Dear colleague,

An electron is photodetached from H⁻ in a static electric field, starts uphill and is turned back to its source. What happens to the phase of the returning wave if you double the field, reverse it, raise the electron's energy, or double the field while holding the delay fixed?

**Premises**

I treat the motion along the field alone. The neutral hydrogen atom stays at x = 0 and exerts no force on the free electron. The field points along −x, so the force on the electron is F = eE along +x, with e > 0. The Hamiltonian is H = p²/2m − Fx, with m the electron mass, and the energy ε > 0 is counted from the potential at x = 0.

**The factorised evolution**

Write U = exp(−iHt/ħ) = exp(X + Y), with X = iFxt/ħ and Y = −ip²t/(2mħ). From [x, p] = iħ,

[X, Y] = iFt²p/(mħ)
[X, [X, Y]] = −iF²t³/(mħ)
[Y, [X, Y]] = 0

The Zassenhaus formula reads

exp(X + Y) = exp(X) exp(Y) exp(−[X, Y]/2) exp((2[Y, [X, Y]] + [X, [X, Y]])/6) …

The later exponents are built from nested commutators with at least four entries. These vanish, because the threefold ones are numbers. The factors to the right of exp(X) commute with each other, so

U = exp(iFxt/ħ) exp(−iK/ħ)
K = p²t/2m + pFt²/2m + F²t³/6m

Applied to a plane wave exp(ipx/ħ), this U gives a solution of the Schrödinger equation, as differentiation confirms.

**From evolution to return phase**

At x = 0 the left factor equals 1. Completing the square gives

K = (t/2m)(p + Ft/2)² + F²t³/24m

and the Gaussian integral over p, for t > 0, yields

⟨0|U|0⟩ = √(m/(2πiħt)) exp(−iF²t³/(24mħ))

A source of fixed energy ε advances by the phase εt/ħ relative to a wave that left it a time t earlier. The returning wave therefore has the relative phase

θ(t) = εt/ħ − F²t³/(24mħ)

apart from constants that depend on neither F nor ε. Summing over departure times in stationary-phase approximation selects dθ/dt = 0:

T = √(8mε)/|F|
Φ = θ(T) = 2εT/(3ħ)

This T is the classical return time: the electron leaves with momentum −FT/2 and comes back with +FT/2.

**Reasoning first**

1. *Field doubled, energy kept.* The F² in θ suggests a larger field term, but the stronger force brings the electron back in half the time. The field term changes by 4 × 1/8 = 1/2, and εT/ħ also halves. The phase Φ must fall to half.

2. *Field reversed.* The term pFt²/2m changes sign, but the integral covers both signs of p, and replacing p by −p restores it. The electron now starts towards +x and returns after the same time. The phase does not change.

3. *Energy raised, field kept.* Because θ is stationary at T, the change of T does not contribute to first order, and dΦ/dε = T/ħ. This is positive, so the phase rises. Since T itself grows with ε, the rise must exceed TΔε/ħ, taken with the initial T.

4. *Field doubled, delay kept.* Now release the electron in a short pulse and sample the return amplitude at x = 0 after a fixed delay, equal to the original T. The return can no longer come earlier. The phase of ⟨0|U|0⟩, apart from its constant, is −F²T³/(24mħ) = −εT/(3ħ), and it must become four times as negative. Its change is −εT/ħ, three times the change in case 1.

**Then the calculation**

Take E = 1000 V/cm and ε = 10 meV. The return time is T = 6.74 ps and the phase is Φ = 68.3 rad.

1. At twice the field, T = 3.37 ps and Φ = 34.2 rad. The phase has fallen by 34.2 rad.

2. With the field reversed, Φ remains 68.3 rad.

3. At ε = 12 meV in the original field, T = 7.39 ps and Φ = 89.8 rad. The rise is 21.5 rad, above the first-order value TΔε/ħ = 20.5 rad. The full law is Φ ∝ ε^(3/2)/|F|.

4. At the fixed delay of 6.74 ps, doubling the field takes the phase of the return amplitude from −34.2 to −137 rad, a fall of 102 rad.

So the same doubling of the field lowers the phase in both arrangements, but by three times as much when the delay is held. At fixed energy the earlier return offsets part of the effect of the stronger force; at fixed delay that compensation is absent.

The two curves touch with a common slope at the original field of 1000 V/cm, and on either side of it the fixed-delay curve lies lower. They show how far the phase moves from its value at that field when the field strength is varied: Φ with the energy held at 10 meV, and the phase of the return amplitude with the delay held at 6.74 ps. At the right edge, where the field has doubled, the drop at fixed delay is three times the drop at fixed energy.

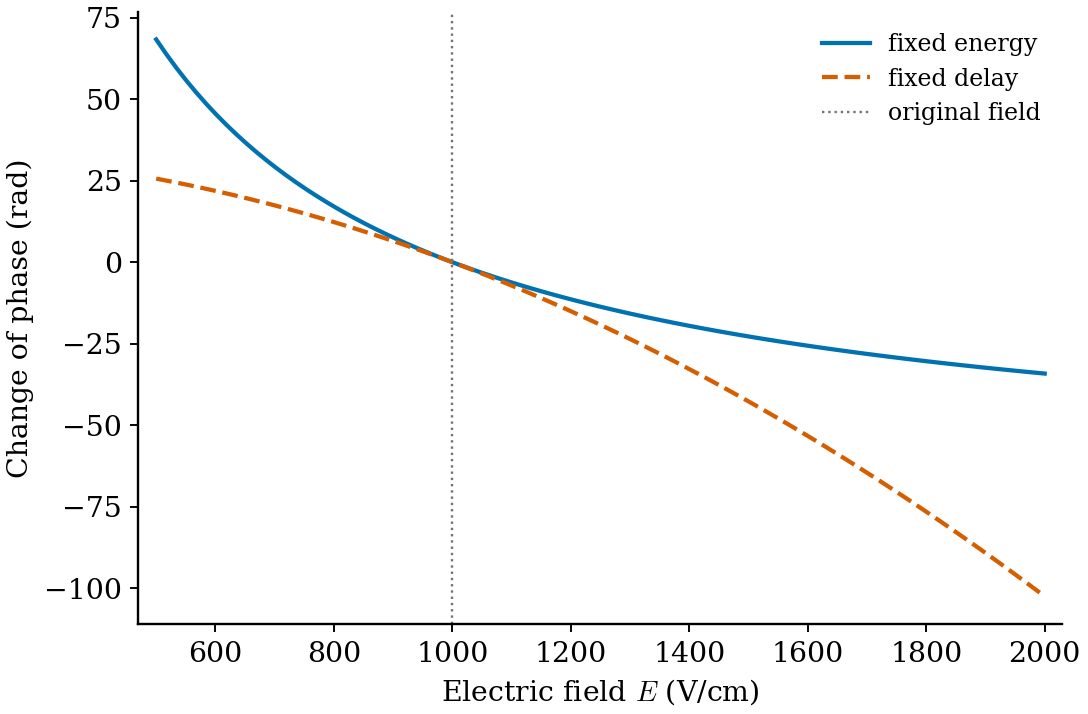

